# Width scaling of strained hole subbands

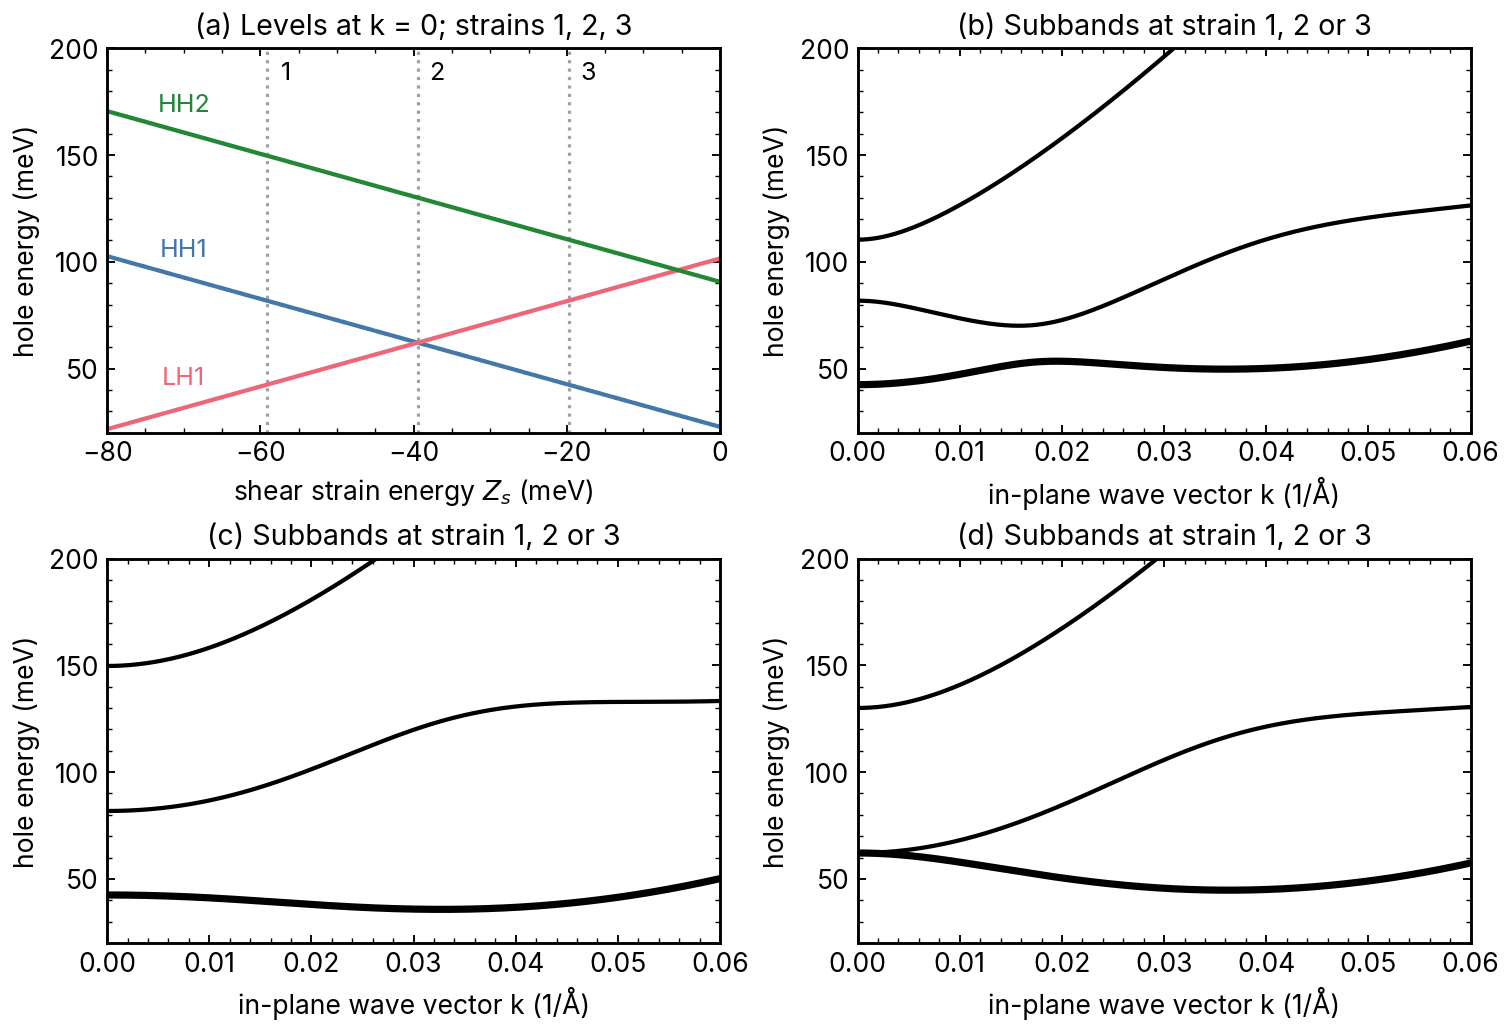

The valence subbands of a quantum well depend on its width $L$ and on strain. With hard walls, the two combine into a single parameter that fixes the shape of the dispersion. The example is a 90 Å well grown along [001], calculated in the four-band Luttinger model with parameters close to those of germanium. Hole energies $E$ are counted downwards from the unstrained band edge, so the thick curve, lowest in each panel, is the top valence subband. The shear strain energy $Z_s$ is negative for tension in the plane.

## The scaling law

Every kinetic term is quadratic in wave vectors, either the in-plane $k$ or the confinement scale $\pi/L$. The only other energy is $Z_s$. Hence

$$E(k,Z_s;L)=\left(\frac{L_0}{L}\right)^2E\!\left(\frac{kL}{L_0},\,Z_s\frac{L^2}{L_0^2};\,L_0\right),$$

where $L_0$ is the width of a reference well, here 90 Å. A natural unit for the strain is the value at which the first heavy-hole and light-hole levels, HH1 and LH1, cross:

$$Z_s^*=-2\gamma_2\,\frac{\hbar^2}{2m_0}\left(\frac{\pi}{L}\right)^2,$$

with $\gamma_2$ the second Luttinger parameter and $m_0$ the free-electron mass. For the reference well it is the abscissa of the blue–red crossing in (a). Strains 1, 2 and 3 lie at about 1.5, 1 and 0.5 times this value.

The dispersions can be assigned from their starting points at $k=0$. Panel (d), where two curves meet, belongs to strain 2. Panels (b) and (c) share their two lowest starting energies, because strains 1 and 3 lie symmetrically about the crossing and merely exchange HH1 and LH1. The third curve separates them: its starting height must match the green HH2 line, which places (c) at strain 1 and (b) at strain 3.

This exchange changes the sign of the top subband's curvature at $k=0$. In (b) the thick curve starts as HH1 and rises. In (c) it starts as LH1 and falls, because at finite $k$ LH1 is repelled by the deeper HH2. The same downward bend appears in (b), now in the second curve, where LH1 has gone.

## Application: a thicker well at fixed strain

Consider wells held at strain 3, $Z_s\approx-20$ meV, while their width increases. The strain energy stays constant, but $Z_s^*$ shrinks as $1/L^2$. The wells therefore pass through all three dispersions:

| Width (Å) | Panel | Multiply energies by | Multiply $k$ by |
|---:|:---:|---:|---:|
| 90 | (b) | 1 | 1 |
| 127 | (d) | 0.50 | 0.71 |
| 156 | (c) | 0.33 | 0.58 |

At 90 Å the valence-band maximum is at $k=0$: the outer dip of the thick curve in (b) does not reach down to its starting energy. At 127 Å the maximum has moved to finite $k$. In (d) the thick curve drops from about 62 to 45 meV, so in the wider well the maximum lies $17\times0.50\approx8.5$ meV above the zone-centre state in electron energy. Its wave vector is the position of the minimum in (d), multiplied by 0.71.

Further widening does not keep deepening this feature. The corresponding drop in (c) is already smaller before rescaling, and at 156 Å it is reduced to a third. Along this series, the displacement of the band maximum from $k=0$ is thus energetically most pronounced at the middle width.

For any other well, compute $Z_s(L/90\,\text{Å})^2$ and locate the result on the axis of (a). If it falls near a dotted line, the matching panel gives the dispersion after its energies are multiplied by $(90\,\text{Å}/L)^2$ and its wave vectors by $90\,\text{Å}/L$. A 180 Å well, for instance, reaches the shape of (d) at one quarter of the crossing strain read from (a).

The law is exact within this model for fixed Luttinger parameters. Finite barriers introduce a fixed energy and break it, as does the split-off band, which is omitted here. The calculation also averages over in-plane directions, so the displaced maximum forms a ring; cubic warping would make its height depend on direction. Hydrostatic strain, also omitted, shifts all these levels equally.

A run of the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
